\section{Series-resistance law for the metal-organic growth rate}

\subsection{Statement}

Aluminium arsenide grows on a rotating disk from trimethylaluminium in a carrier gas. Let $h$ be the transfer coefficient of the gas layer above the disk, $k_s$ the first-order rate constant of the surface reaction, $c_{\mathrm{in}}$ the number density of aluminium atoms in the incoming gas, and $\Omega$ the crystal volume per aluminium atom. Under the premises below, the thickness grown per unit time is
\begin{equation}
G=\Omega\,c_{\mathrm{in}}\,\frac{k_s h}{k_s+h},
\qquad\text{or}\qquad
\frac{\Omega c_{\mathrm{in}}}{G}=\frac{1}{k_s}+\frac{1}{h}.
\label{eq:law}
\end{equation}
The resistances $1/h$ of the gas and $1/k_s$ of the surface add in series. The crossover between kinetic and transport control lies at $k_s=h$.

The transfer coefficient follows from the flow. With $z$ the height above the disk, $w(z)$ the gas speed towards the disk, $D(z)$ the diffusion coefficient of the precursor, $n(z)$ the total number density of the gas and $n_s=n(0)$,
\begin{equation}
\frac{1}{h}=\int_0^\infty \frac{n_s}{n(z)}\,\frac{e^{-S(z)}}{D(z)}\,dz,
\qquad
S(z)=\int_0^z\frac{w(z')}{D(z')}\,dz'.
\label{eq:h}
\end{equation}

\subsection{Premises and conventions}

\begin{enumerate}
\item The state is steady. The disk is treated as infinite, with uniform surface temperature $T_s$, and its surface is treated as at rest. The quantities $w$, $D$, $n$ and the gas temperature $T$ depend on $z$ alone, and $w(0)=0$.
\item The precursor is dilute: it changes neither the flow nor the total density. Each precursor molecule carries one aluminium atom. Its mole fraction is $x$, with the uniform value $x_{\mathrm{in}}$ far from the disk.
\item The precursor moves by convection and by ordinary diffusion. Thermal diffusion and reactions in the gas are left out of the model.
\item The gas is ideal and its pressure $p$ is uniform, so $n=p/(k_BT)$.
\item The surface reaction is irreversible and of first order in the aluminium density at the surface. Every aluminium atom that reacts enters the crystal. The surface temperature and the arsine supply are held fixed, so that $k_s$ is a constant.
\item Far from the disk $w$ stays above a positive constant. $D$ is bounded above, and $nD$ stays above a positive constant.
\end{enumerate}

Densities in the law are referred to the surface temperature:
\begin{equation}
c_{\mathrm{in}}=n_s x_{\mathrm{in}}=\frac{p\,x_{\mathrm{in}}}{k_BT_s},
\qquad
c_s=n_s x(0).
\label{eq:conv}
\end{equation}
If the density of the incoming aluminium is stated at another temperature $T_0$ and the same pressure, it must be multiplied by $T_0/T_s$ before it enters Eq.~\eqref{eq:law}, because $n$ is inversely proportional to $T$.

\subsection{Proof, part 1: flux through the gas layer}

Let $\mathbf v$ be the gas velocity, with axial component $v_z=-w(z)$. Conservation of the total gas and of the precursor reads
\begin{equation}
\nabla\cdot(n\mathbf v)=0,
\qquad
\nabla\cdot\left(n x\mathbf v-nD\nabla x\right)=0 .
\label{eq:cons}
\end{equation}
Expanding the first term of the second equation gives $\nabla\cdot(nx\mathbf v)=x\nabla\cdot(n\mathbf v)+n\mathbf v\cdot\nabla x$, and the first equation removes the part proportional to $x$. The coefficients and the boundary conditions do not depend on the position along the disk, so a solution $x=x(z)$ can be sought. For it, the radial and azimuthal velocities drop out of $\mathbf v\cdot\nabla x$, and
\begin{equation}
-n\,w\,\frac{dx}{dz}=\frac{d}{dz}\left(nD\frac{dx}{dz}\right).
\label{eq:ode}
\end{equation}

Define $\Phi=nD\,dx/dz$, the diffusive flux towards the disk. Substituting $dx/dz=\Phi/(nD)$ on the left of Eq.~\eqref{eq:ode} gives a first-order equation,
\begin{equation}
\frac{d\Phi}{dz}=-\frac{w}{D}\,\Phi,
\qquad\text{so}\qquad
\Phi(z)=\Phi(0)\,e^{-S(z)} .
\label{eq:phi}
\end{equation}
At the surface $w=0$, and convection carries no precursor across it. The whole flux $J$ of aluminium atoms into the surface is therefore $\Phi(0)$. Dividing Eq.~\eqref{eq:phi} by $nD$ and integrating from the surface to the incoming gas gives
\begin{equation}
x_{\mathrm{in}}-x(0)=J\int_0^\infty\frac{e^{-S(z)}}{n(z)D(z)}\,dz .
\label{eq:drop}
\end{equation}
By premise 6, $S$ grows at least linearly at large $z$, while $1/(nD)$ stays bounded. The integral is thus finite. Multiplication by $n_s$ and the definitions \eqref{eq:conv} turn Eq.~\eqref{eq:drop} into
\begin{equation}
J=h\,(c_{\mathrm{in}}-c_s),
\label{eq:transport}
\end{equation}
with $h$ as in Eq.~\eqref{eq:h}. That expression contains neither $x$ nor $k_s$. The transfer coefficient is thus a property of the flow and the gas, and it keeps its value when the surface reaction becomes faster or slower. Since $J$ does not depend on the position along the disk, the growth rate is uniform over the surface.

\subsection{Proof, part 2: balance at the surface}

Premise 5 gives the rate at which aluminium atoms are incorporated per unit area:
\begin{equation}
J=k_s c_s .
\label{eq:surface}
\end{equation}
In the steady state no aluminium accumulates at the surface, so the fluxes in Eqs.~\eqref{eq:transport} and \eqref{eq:surface} are equal:
\begin{equation}
h(c_{\mathrm{in}}-c_s)=k_sc_s
\qquad\Longrightarrow\qquad
c_s=\frac{h}{k_s+h}\,c_{\mathrm{in}} .
\label{eq:cs}
\end{equation}
Inserting this density into Eq.~\eqref{eq:surface} yields
\begin{equation}
J=\frac{k_sh}{k_s+h}\,c_{\mathrm{in}} .
\label{eq:J}
\end{equation}

During a time $dt$, an area $A$ receives $JA\,dt$ aluminium atoms. They form a crystal volume $\Omega JA\,dt$, which is a layer of thickness $\Omega J\,dt$. Hence $G=\Omega J$, and Eq.~\eqref{eq:J} becomes Eq.~\eqref{eq:law}. In a zinc-blende crystal with cubic cell edge $a$, the cell holds four metal atoms, so
\begin{equation}
\Omega=\frac{a^3}{4}.
\label{eq:omega}
\end{equation}
The arsenic atoms are included in this volume and are not counted a second time. This completes the proof.

\subsection{Limits and crossover}

The two limiting rates follow from Eq.~\eqref{eq:law}:
\begin{equation}
G\to\Omega c_{\mathrm{in}}k_s\quad(h/k_s\to\infty),
\qquad
G\to\Omega c_{\mathrm{in}}h\quad(k_s/h\to\infty).
\label{eq:limits}
\end{equation}
The first is the kinetic limit, in which $c_s\to c_{\mathrm{in}}$. The second is the transport limit, in which $c_s/c_{\mathrm{in}}\to0$. Let $m$ be the smaller and $M$ the larger of $k_s$ and $h$. Then $k_sh=mM$ and $M<k_s+h\le2M$, which gives the bounds
\begin{equation}
\tfrac12\,\Omega c_{\mathrm{in}}m\le G<\Omega c_{\mathrm{in}}m .
\label{eq:bounds}
\end{equation}
The growth rate lies below both limiting rates, and it is at least half the smaller one.

The control exerted by each step is measured by a logarithmic derivative at fixed $\Omega$ and $c_{\mathrm{in}}$. From $\ln G=\ln(\Omega c_{\mathrm{in}})+\ln k_s+\ln h-\ln(k_s+h)$ one obtains
\begin{equation}
\frac{\partial\ln G}{\partial\ln k_s}=\frac{h}{k_s+h},
\qquad
\frac{\partial\ln G}{\partial\ln h}=\frac{k_s}{k_s+h}.
\label{eq:sens}
\end{equation}
Their sum is 1. They are equal when $k_s=h$, which is also where the two limiting rates coincide. At this crossover $c_s=c_{\mathrm{in}}/2$, and the growth rate is half of either limiting rate. For $k_s<h$ the surface has the larger control; for $k_s>h$ the gas layer has it.

\subsection{Dependence on the rotation rate}

Now let the gas have constant density, constant kinematic viscosity $\nu$ and constant $D$. For an infinite disk turning at angular velocity $\omega$ in gas that does not rotate far away, von K\'arm\'an's similarity solution has the axial speed
\begin{equation}
w(z)=\sqrt{\nu\omega}\;H(\zeta),
\qquad
\zeta=z\sqrt{\omega/\nu},
\label{eq:karman}
\end{equation}
with a function $H$ that does not contain $\omega$. Since $dz=\sqrt{\nu/\omega}\,d\zeta$, Eq.~\eqref{eq:h} becomes
\begin{equation}
h=\frac{D}{I}\sqrt{\frac{\omega}{\nu}},
\qquad
I=\int_0^\infty\exp\left[-\frac{\nu}{D}\int_0^\zeta H(\zeta')\,d\zeta'\right]d\zeta .
\label{eq:hrot}
\end{equation}
The integral $I$ does not depend on $\omega$, so $h$ is proportional to $\sqrt{\omega}$. The reciprocal law then reads
\begin{equation}
\frac1G=\frac{1}{\Omega c_{\mathrm{in}}}\left(\frac1{k_s}+\frac{I}{D}\sqrt{\frac{\nu}{\omega}}\right).
\label{eq:plot}
\end{equation}
At fixed $c_{\mathrm{in}}$, $k_s$, $\nu$ and $D$, a plot of $1/G$ against $\omega^{-1/2}$ is a straight line with intercept $1/(\Omega c_{\mathrm{in}}k_s)$. Two growth rates suffice to find this intercept. Let $G_1$ belong to $\omega$ and $G_4$ to $4\omega$. The second rotation rate doubles $h$, and therefore
\begin{equation}
\frac{2}{G_4}-\frac1{G_1}
=\frac{1}{\Omega c_{\mathrm{in}}}\left[\frac2{k_s}+\frac1h-\frac1{k_s}-\frac1h\right]
=\frac{1}{\Omega c_{\mathrm{in}}k_s}.
\label{eq:two}
\end{equation}

A closed form of $h$ results from a model profile. At constant density, conservation of the gas requires $r^{-1}\partial(r v_r)/\partial r=dw/dz$, where $r$ is the distance from the axis and $v_r$ the radial velocity. No slip sets $v_r=0$ on the disk, so $dw/dz=0$ there. The profile $H=\beta\zeta^2$, with a positive number $\beta$, satisfies this condition and $w(0)=0$. It is used here at all heights as a model and gives
\begin{equation}
w=bz^2,
\qquad
b=\beta\,\frac{\omega^{3/2}}{\nu^{1/2}},
\qquad
S=\frac{bz^3}{3D}.
\label{eq:quad}
\end{equation}
With the substitution $t=bz^3/(3D)$,
\begin{equation}
\int_0^\infty e^{-bz^3/(3D)}\,dz
=\frac13\left(\frac{3D}{b}\right)^{1/3}\int_0^\infty t^{-2/3}e^{-t}\,dt
=\left(\frac{3D}{b}\right)^{1/3}\Gamma\left(\tfrac43\right),
\label{eq:gamma}
\end{equation}
because $\frac13\Gamma(\frac13)=\Gamma(\frac43)$. Dividing $D$ by this length gives
\begin{equation}
h=\frac{1}{\Gamma(4/3)}\left(\frac{bD^2}{3}\right)^{1/3}.
\label{eq:hquad}
\end{equation}
Since $b$ is proportional to $\omega^{3/2}$, the square-root dependence on $\omega$ is recovered.

\subsection{Numerical illustration: AlAs on a rotating disk}

Consider a model reactor at a pressure of 10000 Pa and a surface temperature of 950 K, with the gas layer at that same temperature throughout. The disk turns at 100 rad\,s$^{-1}$, and the aluminium mole fraction in the incoming gas is 0.0001. The assumed model parameters are:
\begin{itemize}
\item cubic cell edge $a$: 0.57 nm;
\item kinematic viscosity $\nu$: 60 cm$^2$\,s$^{-1}$;
\item diffusion coefficient $D$: 20 cm$^2$\,s$^{-1}$;
\item profile coefficient $\beta$: 0.5;
\item surface rate constant $k_s$: 0.5 m\,s$^{-1}$.
\end{itemize}
The results below belong to this model.

Equation~\eqref{eq:omega} gives $\Omega$ as 0.0463 nm$^3$, and Eq.~\eqref{eq:conv} gives $c_{\mathrm{in}}$ as 7.62 × 10¹³ cm$^{-3}$. From Eq.~\eqref{eq:quad}, $b$ is 6450 m$^{-1}$\,s$^{-1}$. Equation~\eqref{eq:hquad} then yields a transfer coefficient of 0.229 m\,s$^{-1}$.

The rate constant exceeds the transfer coefficient, so the gas layer has the larger control. Its share of the total resistance, $k_s/(k_s+h)$, is 68.5 per cent. The aluminium density at the surface is 31.5 per cent of $c_{\mathrm{in}}$. Equation~\eqref{eq:law} gives the growth rate
\begin{equation}
G=\Omega c_{\mathrm{in}}\frac{k_sh}{k_s+h}=\text{0.555 nm\,s}^{-1}.
\label{eq:number}
\end{equation}
The kinetic limit would be 1.76 nm\,s$^{-1}$ and the transport limit 0.810 nm\,s$^{-1}$; the growth rate lies below both.

With the other parameters fixed, a fourfold rotation rate doubles $h$ and raises the growth rate to 0.845 nm\,s$^{-1}$. The rate does not double, because the surface resistance is unchanged. The crossover $h=k_s$ is reached when $\omega$ is multiplied by $(k_s/h)^2$, that is, at 475 rad\,s$^{-1}$.

The growth rate bends away from the rising transport limit and levels off towards the kinetic limit as the disk turns faster. The curves show $G$ from Eq.~\eqref{eq:law} and its two limits against $\omega$ on logarithmic axes, with $k_s$ fixed at 0.5 m\,s$^{-1}$ and the pressure, temperature, mole fraction and other model parameters as listed above. The two limits cross at $h=k_s$, where the growth rate is half of either.

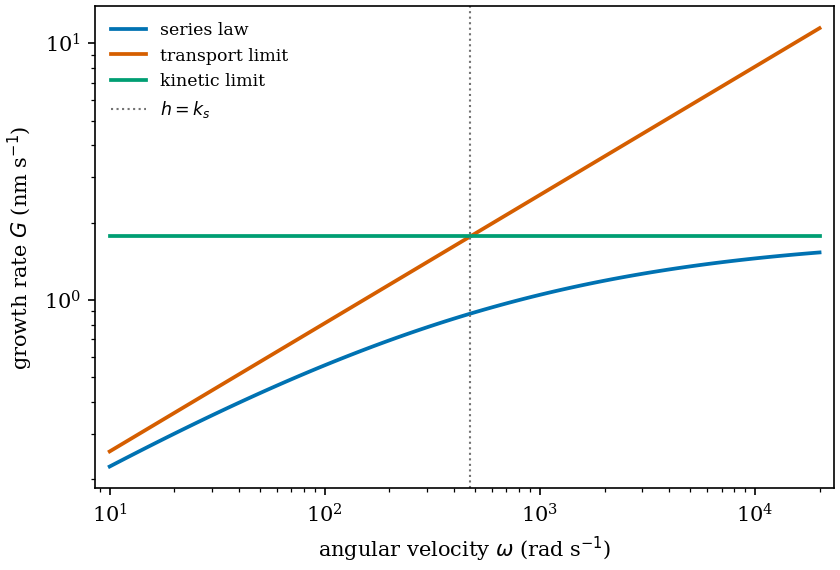

